## Nearest-neighbour distances between random donors

Donors in a lightly doped crystal are modelled as points with uniform mean number density $N$, placed at random without correlation. Distances $r$ are measured from a reference site. This site is either one of the donors, which is then left out of the count, or a minority acceptor whose position is independent of the donors. Let $r_k$ be the distance from the reference site to the $k$-th nearest donor, and let $w_k(r)\,dr$ be the probability that $r_k$ lies between $r$ and $r+dr$. The natural unit of length is the radius of the sphere that contains one donor on average,

$$a=\left(\frac{3}{4\pi N}\right)^{1/3}.$$

**Result.** The nearest-neighbour density is the Hertz distribution

$$w_1(r)=4\pi N r^2\exp\!\left(-\frac{4\pi N r^3}{3}\right),$$

its maximum lies at $(2\pi N)^{-1/3}$, and the mean distance to the $k$-th neighbour is

$$\langle r_k\rangle=a\,\frac{\Gamma(k+\tfrac13)}{\Gamma(k)} .$$

For $k=1$ the mean is $\Gamma(\tfrac43)\,a$, which equals 0.554 $N^{-1/3}$.

Two derivations follow. The first lets a sphere grow through an unbounded Poisson process and solves differential equations for the number of donors inside. The second puts a fixed number of donors into a finite ball, orders their distances, and takes the limit of a large ball.

### First derivation: a growing sphere

The donors form a homogeneous Poisson process in unbounded space. This means that

1. the numbers of donors in disjoint regions are independent;
2. a small volume $dV$ contains one donor with probability $N\,dV+o(dV)$, and more than one with probability $o(dV)$.

If the reference site is itself a donor, Slivnyak's theorem states that the remaining donors, seen from it, again form a Poisson process of density $N$. Both kinds of reference site therefore lead to the same calculation.

Let $P_n(r)$ be the probability that the sphere of radius $r$ about the reference site contains $n$ donors. Enlarging the radius by $dr$ adds a shell of volume $4\pi r^2dr$. The larger sphere contains $n$ donors if the smaller one had $n$ and the shell is empty, or if the smaller one had $n-1$ and the shell holds one. Other cases have probability $o(dr)$. Since the shell and the sphere are disjoint, the probabilities multiply:

$$P_n(r+dr)=P_n(r)\left(1-4\pi N r^2dr\right)+P_{n-1}(r)\,4\pi N r^2dr+o(dr),$$

with $P_{-1}=0$. The mean number of donors in the sphere,

$$\mu=\frac{4\pi N r^3}{3}=\frac{r^3}{a^3},\qquad d\mu=4\pi N r^2dr,$$

is a convenient variable. In terms of it,

$$\frac{dP_n}{d\mu}=P_{n-1}-P_n,\qquad P_0(0)=1,\quad P_n(0)=0\ \text{ for } n\ge1 .$$

Setting $P_n=e^{-\mu}Q_n$ removes the last term and leaves $dQ_n/d\mu=Q_{n-1}$, with $Q_0=1$ and $Q_n(0)=0$ for $n\ge1$. Repeated integration gives $Q_n=\mu^n/n!$, so that

$$P_n=\frac{\mu^n}{n!}\,e^{-\mu}.$$

The $k$-th neighbour lies in the shell if the sphere contains $k-1$ donors and the shell contains one. Hence

$$w_k(r)=4\pi N r^2P_{k-1}(r)=\frac{4\pi N r^2}{(k-1)!}\left(\frac{r^3}{a^3}\right)^{k-1}e^{-r^3/a^3}.$$

For $k=1$ this is the Hertz distribution.

The mean follows with $r=a\mu^{1/3}$:

$$\langle r_k\rangle=\int_0^\infty r\,w_k(r)\,dr=\frac{a}{\Gamma(k)}\int_0^\infty\mu^{k-1+1/3}e^{-\mu}\,d\mu=a\,\frac{\Gamma(k+\tfrac13)}{\Gamma(k)} .$$

Leaving out the factor $r$ turns the integral into $\Gamma(k)/\Gamma(k)=1$, which confirms the normalisation.

For the mode, take the logarithmic derivative

$$\frac{d\ln w_1}{dr}=\frac2r-4\pi N r^2 .$$

It is positive for $r^3<1/(2\pi N)$ and negative for $r^3>1/(2\pi N)$. The single maximum therefore lies at $r=(2\pi N)^{-1/3}$.

### Second derivation: ordering a finite set of distances

Place $M$ donors independently and uniformly in a ball of radius $R$ centred on the reference site. A reference donor is not counted among the $M$, and its position does not influence theirs. The density is held at $N$, so

$$\frac{4\pi R^3}{3}=\frac MN,\qquad R^3=Ma^3 .$$

A given donor is closer than $r$ with probability $r^3/R^3$. The scaled volume $u=(r/R)^3$ of each donor is therefore uniformly distributed between 0 and 1.

The $k$-th smallest of the $M$ values lies in $du$ if one value falls in $du$, $k-1$ values fall below $u$, and $M-k$ values fall above it. There are $M!/[(k-1)!\,(M-k)!]$ ways to assign the donors to these three groups. The density of the $k$-th smallest value is thus

$$f_k(u)=\frac{M!}{(k-1)!\,(M-k)!}\,u^{k-1}(1-u)^{M-k}.$$

**Limit of the density.** With $u=r^3/(Ma^3)$ and $du/dr=3r^2/(Ma^3)$, the density in $r$ is

$$w_k^{(M)}(r)=\frac{M!}{(M-k)!\,M^k}\;\frac{3r^2}{a^3}\;\frac{1}{(k-1)!}\left(\frac{r^3}{a^3}\right)^{k-1}\left(1-\frac{r^3}{Ma^3}\right)^{M-k}$$

for $r<R$, and zero beyond. Let $M\to\infty$ at fixed $N$, $k$ and $r$. The first factor is a product of $k$ terms $1-j/M$ with $j=0,\dots,k-1$ and tends to 1. The last factor tends to $e^{-r^3/a^3}$. Since $3/a^3=4\pi N$, the case $k=1$ becomes

$$w_1(r)=4\pi N r^2e^{-4\pi N r^3/3}.$$

Setting its derivative to zero gives $2r=4\pi N r^4$, or $r=(2\pi N)^{-1/3}$. This is the maximum, because $w_1$ is positive for $r>0$ and vanishes at both ends of the range.

**Limit of the mean.** At finite $M$ the mean is a beta integral:

$$\langle r_k\rangle_M=R\int_0^1u^{1/3}f_k(u)\,du
=R\,\frac{\Gamma(k+\tfrac13)}{\Gamma(k)}\,\frac{\Gamma(M+1)}{\Gamma(M+\tfrac43)} .$$

Insert $R=aM^{1/3}$ and use Stirling's expansion of the two gamma functions that contain $M$:

$$\langle r_k\rangle_M=a\,\frac{\Gamma(k+\tfrac13)}{\Gamma(k)}\left[1-\frac{2}{9M}+O(M^{-2})\right].$$

The limit is the stated mean. It is also the mean of the limiting density. To see this, take $M\ge2k$ and use $1-u\le e^{-u}$, which gives

$$\left(1-\frac{r^3}{Ma^3}\right)^{M-k}\le e^{-r^3/(2a^3)} .$$

The functions $r\,w_k^{(M)}(r)$ then stay below one integrable function, and the dominated convergence theorem permits the limit under the integral.

### What each route assumes

Both routes take the donors to be points of zero size, with uniform mean density and uncorrelated positions. They differ in how this is expressed.

**The growing sphere** assumes an unbounded crystal and independent counts in disjoint regions. The total number of donors is not fixed. For a reference donor, the route also uses Slivnyak's theorem. Uniform density enters through the shell probability $4\pi N r^2dr$. If the density of the Poisson process varies in space and the reference site is a fixed point, the same steps hold with $\mu(r)$ defined as the mean number of donors in the sphere. The nearest-neighbour density is then $w_1=(d\mu/dr)\,e^{-\mu}$.

**The ordered set** assumes a fixed number $M$ of donors, each placed independently and uniformly, and a ball centred on the reference site. It does not assume independent counts. Let two disjoint regions have volumes $v_1$ and $v_2$, and let $p_i=Nv_i/M$ be the probability that a given donor lies in region $i$. The covariance of the two counts $n_1$ and $n_2$ is

$$\langle n_1n_2\rangle-\langle n_1\rangle\langle n_2\rangle=M(M-1)p_1p_2-M^2p_1p_2=-\frac{N^2v_1v_2}{M}.$$

It is negative at finite $M$ and vanishes in the limit. This route needs the limit $M\to\infty$ at fixed $N$, and in return it supplies the finite-size correction $-2/(9M)$ to the mean.

### Application to Ge:Sb

Let Sb donors in germanium have density $N=$ 10¹⁵ cm$^{-3}$ and satisfy the premises above. Then $a=$ 62.0 nm. The most probable nearest-neighbour distance is 54.2 nm. The median follows from $e^{-r^3/a^3}=\tfrac12$, that is $r=a(\ln2)^{1/3}$, and equals 54.9 nm. The mean distances to the first three neighbours are:

| $k$ | $\langle r_k\rangle/a$ | $\langle r_k\rangle$ (nm) |
|---|---|---|
| 1 | 0.893 | 55.4 |
| 2 | 1.19 | 73.9 |
| 3 | 1.39 | 86.2 |

Successive means obey $\langle r_{k+1}\rangle/\langle r_k\rangle=1+1/(3k)$, from $\Gamma(z+1)=z\Gamma(z)$.

The plot below shows the densities $w_k(r)$ for the first three neighbours at $N=$ 10¹⁵ cm$^{-3}$. From one neighbour to the next the maximum moves outward and the peak becomes higher and narrower, but the three distributions overlap strongly.

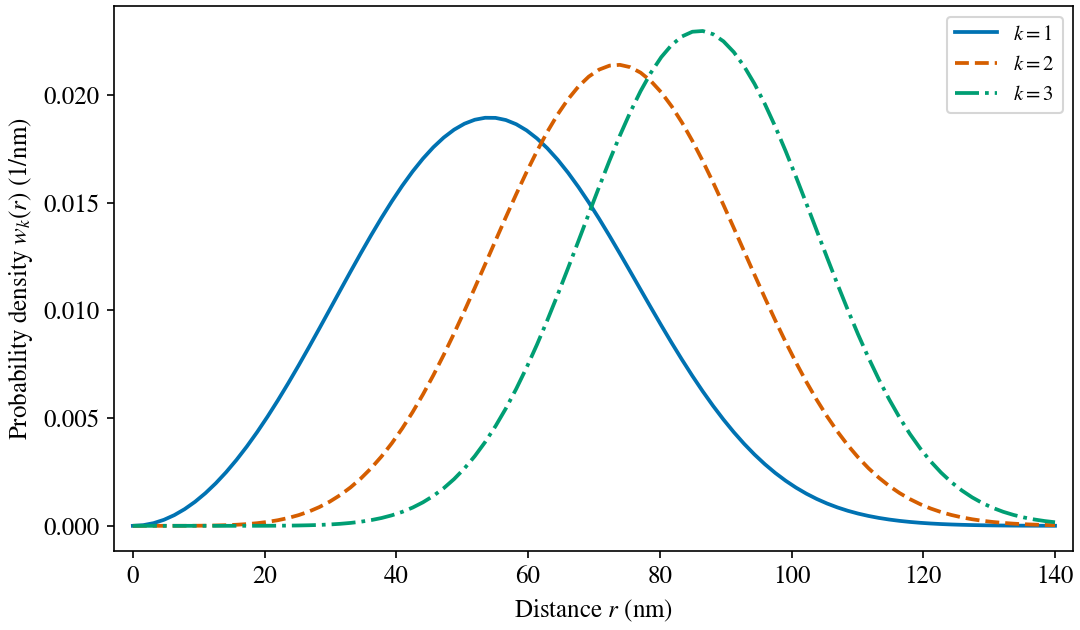

The substitution $r=a\mu^{1/3}$ also gives $\langle r_1^2\rangle=a^2\,\Gamma(\tfrac53)$. The standard deviation of the nearest-neighbour distance is therefore

$$\sigma=a\sqrt{\Gamma(\tfrac53)-\Gamma(\tfrac43)^2},$$

or 20.1 nm. The probability of a neighbour closer than $d$ is $1-e^{-d^3/a^3}$. For $d=$ 20 nm it is 3.30 percent.

In a compensated crystal the same distribution fixes the Coulomb shift at the donor nearest to a negatively charged acceptor. Take both as points in a medium of static dielectric constant $\kappa=$ 16.2 (compiled value for Ge at 300 K, Ioffe Institute), and leave out all other charges and free-carrier screening. An electron at that donor has the potential energy

$$U=\frac{e^2}{4\pi\varepsilon_0\kappa r}=U_a\,\frac ar,\qquad U_a=\frac{e^2}{4\pi\varepsilon_0\kappa a},$$

where $e$ is the elementary charge and $U_a=$ 1.43 meV. The shift is below $U$ when the donor is farther away than $aU_a/U$. This has probability $e^{-(U_a/U)^3}$, so the density of shifts is

$$g(U)=\frac{3U_a^3}{U^4}\,e^{-(U_a/U)^3}.$$

For $U\gg U_a$ it falls as $U^{-4}$, a tail produced by close pairs. The mean shift is

$$\langle U\rangle=U_a\,a\,\langle r_1^{-1}\rangle=\Gamma(\tfrac23)\,U_a,$$

or 1.94 meV. The shift evaluated at the mean distance is $U_a/\Gamma(\tfrac43)$, or 1.60 meV. The ratio of the two is

$$\Gamma(\tfrac23)\,\Gamma(\tfrac43)=\frac{2\pi}{3\sqrt3},$$

which equals 1.21. Replacing the random distance by its mean therefore underestimates the mean shift by this factor.